## Conventions

Energies $E$ are real and $m$ is the free-electron mass. A core is a sphere of radius $R$ about an ion, and cores do not overlap. Inside a core the true potential $V(r)$ is spherical and independent of energy. The model potential $W(E)$ replaces it there by a real potential $w_l(r,E)$ for each angular momentum $l$; outside the cores $W=V$. The true and model wave functions are $\psi$ and $\chi$. The symbol $\partial_E W$ means the derivative of the operator with respect to its energy argument. The elementary charge is $e>0$, so an electron carries $-e$.

The equality $\psi=\chi$ outside the cores is required throughout an open interval of energies. For each $l$ the radial functions therefore have the same value and slope at $r=R$ at every $E$ in that interval.

## Problem 1. The norm inside a core

Show that

$$\int_{\rm core}|\psi|^2\,d^3r=\int_{\rm core}\chi^*(1-\partial_E W)\chi\,d^3r .$$

**Solution.** Write a radial function as $u(r,E)/r$, with $u(0,E)=0$. For a potential $w(r,E)$,

$$-\frac{\hbar^2}{2m}u''+\left[\frac{\hbar^2l(l+1)}{2mr^2}+w-E\right]u=0 ,$$

where primes denote $d/dr$. Differentiation with respect to $E$, denoted by a dot, gives

$$-\frac{\hbar^2}{2m}\dot u''+\left[\frac{\hbar^2l(l+1)}{2mr^2}+w-E\right]\dot u=(1-\partial_E w)\,u .$$

Multiply the second equation by $u$ and the first by $\dot u$, subtract, and integrate from 0 to $R$. The bracketed terms cancel, and the lower limit contributes nothing because $u$ and $\dot u$ vanish there:

$$\int_0^R(1-\partial_E w)\,u^2\,dr=-\frac{\hbar^2}{2m}\left[u\,\dot u'-\dot u\,u'\right]_{r=R}.$$

The right side contains boundary data alone. These data agree for the true and the model function over an interval of energies, so their energy derivatives agree as well. For the true function $\partial_E V=0$. Hence

$$\int_0^R u_\psi^2\,dr=\int_0^R(1-\partial_E w_l)\,u_\chi^2\,dr .$$

Inside a core, a Bloch state is a sum of terms $c_{lm}Y_{lm}u_l/r$, with the same coefficients for $\psi$ and $\chi$. To form the energy derivatives, hold these coefficients fixed and vary the radial solutions. Terms with different $(l,m)$ are orthogonal, and $W$ does not mix them. Multiplying the radial identity by $|c_{lm}|^2$ and summing proves the claim.

## Problem 2. A soluble s channel

Let the true s potential inside $R$ be $-V_0$ and the model potential be $-A(E)$, both independent of $r$. Put $x=R\sqrt{2m(E+V_0)}/\hbar$ and $y=R\sqrt{2m(E+A)}/\hbar$. Find $\partial_E W=-dA/dE$, and evaluate it for $x=$ 5 with $y$ between 0 and $\pi$.

**Solution.** The functions that equal one at $r=R$ are $u_\psi=\sin(xr/R)/\sin x$ and $u_\chi=\sin(yr/R)/\sin y$. Equal slopes at $R$ require

$$x\cot x=y\cot y .$$

Since $V_0$ is fixed, $dE$ is proportional to $d(x^2)$, while $d(E+A)$ is proportional to $d(y^2)$ with the same factor. Thus

$$\partial_E W=1-\frac{d(y^2)}{d(x^2)} .$$

Define the core norm in units of $R$,

$$I(x)=\int_0^1\frac{\sin^2(xt)}{\sin^2x}\,dt=\frac{1}{2\sin^2x}-\frac{\cot x}{2x} .$$

Direct differentiation gives $d(x\cot x)/d(x^2)=-I(x)$. The matching condition then yields $I(x)\,d(x^2)=I(y)\,d(y^2)$, so

$$\partial_E W=1-\frac{I(x)}{I(y)},\qquad I(x)=(1-\partial_E W)\,I(y) .$$

This is the identity of Problem 1.

For the stated $x$ the matching condition gives $y=$ 2.17. The true function has one node inside the core and the model function has none. The norms are $I(x)=$ 0.573 and $I(y)=$ 0.890, and $\partial_E W=$ 0.356. The positive derivative expresses that the true function has less weight in the core than the model function.

## Problem 3. The depletion hole

Let each occupied $\psi_i$ be normalised to one in the crystal. Find the difference between the true and model electron numbers. Express it also through functions $\phi_i\propto\chi_i$ that are themselves normalised to one.

**Solution.** Outside the cores the two densities are equal. Adding the identity of Problem 1 over all cores gives, for each state,

$$\int\left(|\psi_i|^2-|\chi_i|^2\right)d^3r=-\langle\chi_i|\partial_E W(E_i)|\chi_i\rangle .$$

Summation over occupied states, spin included, gives

$$N_\psi-N_\chi=-D,\qquad D=\sum_i^{\rm occ}\langle\chi_i|\partial_E W(E_i)|\chi_i\rangle .$$

For $D>0$ the model density contains $D$ electrons too many. The correction that removes them is the depletion hole; its electron number is $-D$ and its electric charge is $+eD$.

The normalisation of $\psi_i$ reads

$$\langle\chi_i|1-\partial_E W(E_i)|\chi_i\rangle=1 .$$

With $d_i=\langle\phi_i|\partial_E W(E_i)|\phi_i\rangle<1$, this fixes $\chi_i=\phi_i/\sqrt{1-d_i}$ up to a phase. Therefore

$$D=\sum_i^{\rm occ}\frac{d_i}{1-d_i} .$$

## Problem 4. Velocity and mass

(a) Find $dE/dk$ along a chosen direction for a nondegenerate Bloch state of the model Hamiltonian.

(b) Replace $\phi_k$ by one plane wave and assume that $W_{kk}(k,E)=\langle k|W(E)|k\rangle$ depends on $k=|\mathbf k|$ alone. Find the mass defined by $1/m^*=(\hbar^2k)^{-1}dE/dk$.

**Solution.** (a) Let $T=-\hbar^2\nabla^2/2m$, let $u_k$ be the periodic part of $\chi_k$, and set

$$H_k(E)=e^{-i\mathbf k\cdot\mathbf r}\,[T+W(E)]\,e^{i\mathbf k\cdot\mathbf r} .$$

Differentiate $[H_k(E)-E]u_k=0$ along the band and project on $u_k$. The term with $du_k/dk$ vanishes because $H_k(E)$ is Hermitian at real $E$. What remains is

$$\frac{dE}{dk}=\frac{\langle u_k|\partial_k H_k|u_k\rangle}{\langle\chi_k|1-\partial_E W|\chi_k\rangle} .$$

In $\partial_k H_k$ the energy argument is held fixed. The denominator is the norm of the true state, by Problem 3.

(b) In the plane-wave approximation the band satisfies

$$E=\frac{\hbar^2k^2}{2m}+W_{kk}(k,E) .$$

Its derivative along the band is

$$\frac{dE}{dk}=\frac{\hbar^2k}{m}+\frac{\partial W_{kk}}{\partial k}+\frac{\partial W_{kk}}{\partial E}\frac{dE}{dk} .$$

Collecting $dE/dk$ and multiplying by $m/\hbar^2k$ gives

$$\boxed{\frac{m}{m^*}=\frac{1+\dfrac{m}{\hbar^2k}\dfrac{\partial W_{kk}}{\partial k}}{1-\dfrac{\partial W_{kk}}{\partial E}}}$$

The derivative in the numerator is taken at fixed $E$, and the one in the denominator at fixed $k$. The numerator carries the nonlocality of $W$, and the denominator carries the depletion.

## Problem 5. Plane waves in an angular-momentum well

A crystal has one ion per atomic volume $\Omega$. Let $P_l$ project on angular momentum $l$ about an ion, and let $\theta$ be one inside its core and zero outside. Find $F_l(k)$, the diagonal plane-wave element of the sum of $\theta P_l$ over all ions, and its derivative.

**Solution.** The expansion of a plane wave about an ion is

$$e^{i\mathbf k\cdot\mathbf r}=\sum_l(2l+1)\,i^l\,j_l(kr)\,P_l(\cos\vartheta) ,$$

where $P_l(\cos\vartheta)$ is a Legendre polynomial. Its $l$ component has squared angular norm $4\pi(2l+1)j_l^2(kr)$. Each ion contributes equally, and the plane wave is normalised over the whole crystal, so

$$F_l(k)=\frac{4\pi(2l+1)}{\Omega}\int_0^R j_l^2(kr)\,r^2\,dr .$$

With $x=kR$ and the core fraction $v=4\pi R^3/3\Omega$,

$$F_l=\frac{3v(2l+1)}{x^3}\int_0^x t^2j_l^2(t)\,dt .$$

Differentiating the prefactor and the upper limit gives

$$k\frac{dF_l}{dk}=3\left[(2l+1)\,v\,j_l^2(x)-F_l\right] .$$

For s waves, $t^2j_0^2=\sin^2t$. For p waves, $t^2j_1^2=(\sin t/t-\cos t)^2$, which is the derivative of $t/2+\sin(2t)/4-\sin^2t/t$. Hence

$$F_0=\frac{3v}{2x^2}\left(1-\frac{\sin2x}{2x}\right),$$

$$F_1=\frac{9v}{x^3}\left(\frac x2+\frac{\sin2x}{4}-\frac{\sin^2x}{x}\right).$$

## Problem 6. Lithium with strong s–p nonlocality

Li has a $1s^2$ core and one valence electron. A valence s function must be orthogonal to a core state of the same $l$; a valence p function has no such partner. Represent this difference by a model with an energy-dependent s channel and an additional p attraction:

$$W(E)=U+\sum_{\rm ions}\theta\left[\beta(E-E_F)P_0-\Delta P_1\right] .$$

Here $U$ is local and independent of energy, and $E_F$ is the Fermi energy. The assumed parameters are an atomic-sphere radius $S=$ 1.7 Å, a core radius $R=$ 1.1 Å, an s slope $\beta=$ 0.3 and a p attraction $\Delta=$ 10 eV. The ions are assumed to form a body-centred cubic lattice. Each $\chi$ is taken proportional to one plane wave. Find the mass at $k_F$ and the depletion hole per atom.

**Solution.** *Geometry.* The atomic volume is $\Omega=4\pi S^3/3$. The nearest-neighbour distance $\tfrac{\sqrt3}{2}(2\Omega)^{1/3}$ is 2.99 Å, larger than $2R$, so the cores do not overlap. One electron per atom gives

$$k_F=\left(\frac{3\pi^2}{\Omega}\right)^{1/3}=\frac{(9\pi/4)^{1/3}}{S} ,$$

which is 1.13 Å$^{-1}$. The kinetic energy $T_F=\hbar^2k_F^2/2m$ is 4.86 eV. Further, $x_F=k_FR=$ 1.24 and $v=(R/S)^3=$ 0.271.

*Band.* The average $U_0$ of $U$ is independent of $k$ and $E$. The plane-wave energy equation is

$$E=\frac{\hbar^2k^2}{2m}+U_0+\beta(E-E_F)F_0(k)-\Delta F_1(k) .$$

Subtracting the same equation at $k_F$, where $E=E_F$, gives

$$E-E_F=\frac{g(k)-g(k_F)}{1-\beta F_0(k)},\qquad g(k)=\frac{\hbar^2k^2}{2m}-\Delta F_1(k) .$$

The occupied states must fill the sphere $k<k_F$. From $j_1(t)=\tfrac12\int_{-1}^1\mu\sin(t\mu)\,d\mu$ follow $|j_1(t)|\le t/3$ and $|j_1'(t)|\le1/3$ for $t\ge0$. Inserted in the derivative of $F_1$, these bounds give $dF_1/dk\le 2vR^2k/5$. For the assumed parameters $2\Delta vR^2/5<\hbar^2/m$, so $g$ increases with $k$. Also $F_0\le v<1$ and $0<\beta<1$, so the denominator is positive. States below $k_F$ therefore have $E<E_F$, and those above have $E>E_F$.

*Mass.* At $E=E_F$ the s term has no $k$ derivative at fixed energy. Problems 4 and 5 give

$$\frac{m}{m^*}=\frac{1-\dfrac{3\Delta}{2T_F}\left[3v\,j_1^2(x_F)-F_1(k_F)\right]}{1-\beta F_0(k_F)} .$$

The ingredients are $F_0(k_F)=$ 0.199, $F_1(k_F)=$ 0.0669 and $3v\,j_1^2(x_F)=$ 0.102. The numerator is 0.893 and the denominator is 0.940. Hence

$m/m^*=$ 0.950, or $m^*/m=$ 1.05.

If $\beta$ were zero, the same p attraction would give $m^*/m=$ 1.12. The p nonlocality raises the mass, and the s depletion lowers it. The two effects cancel when

$$\Delta_c=\frac{2T_F\,\beta F_0(k_F)}{3\left[3v\,j_1^2(x_F)-F_1(k_F)\right]} ,$$

which is 5.57 eV. The assumed $\Delta$ is larger, so this model has $m^*>m$.

The p attraction $\Delta$ is varied in the plot of $m^*/m$ at $k_F$, with $S=$ 1.7 Å and $R=$ 1.1 Å held fixed, for $\beta=$ 0.3 and for $\beta=0$. Both curves rise with $\Delta$, and the s depletion lowers the mass at every $\Delta$. With depletion the curve therefore starts below $m^*=m$ and reaches this line only at $\Delta_c$.

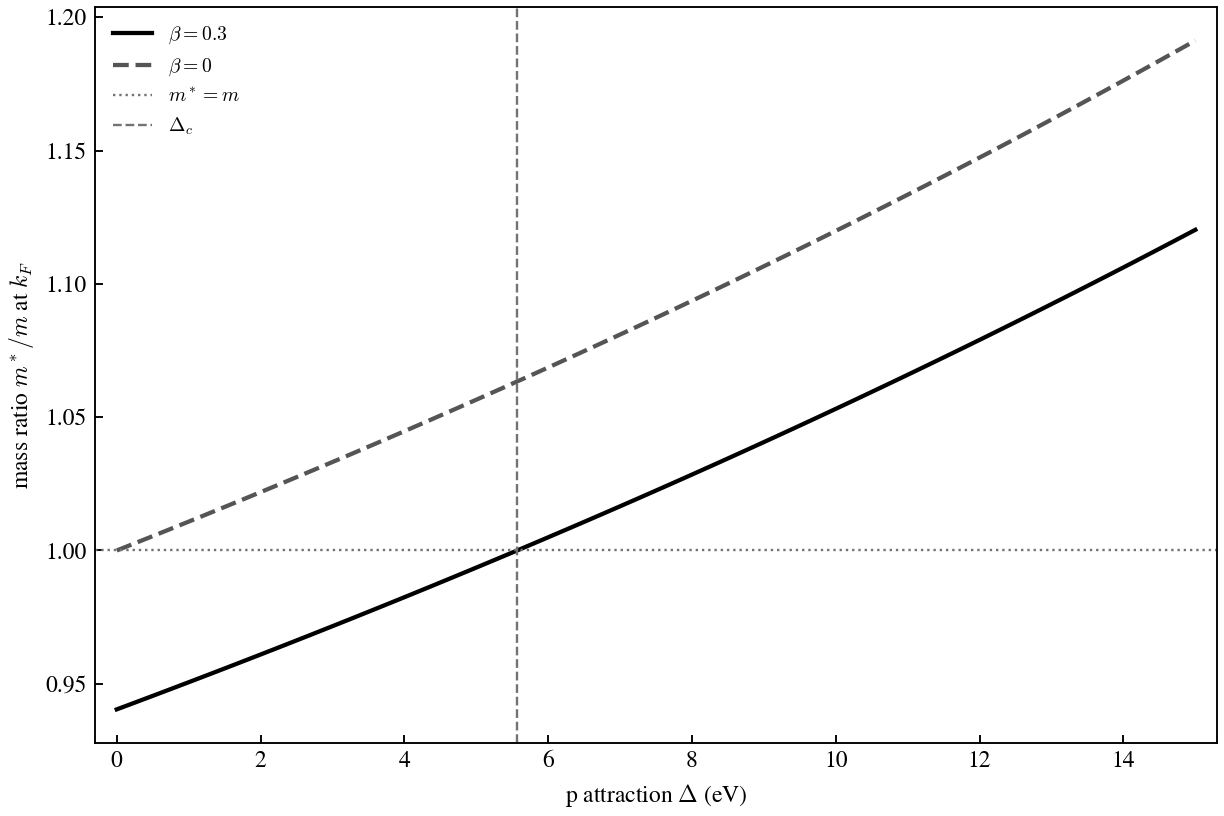

*Depletion hole.* For a normalised plane wave, $d_k=\beta F_0(k)$. The number of occupied states per atom in $dk$, spin included, is $3k^2dk/k_F^3$. Problem 3 gives the missing electron number per atom,

$$D_{\rm at}=\int_0^{k_F}\frac{3k^2}{k_F^3}\,\frac{\beta F_0(k)}{1-\beta F_0(k)}\,dk .$$

Its value is 0.0727. The model density holds 1.073 electrons per atom, and the depletion hole restores the total to one. The hole has electron number $-D_{\rm at}$ and charge $+eD_{\rm at}$ per atom. These values belong to the model with the assumed parameters.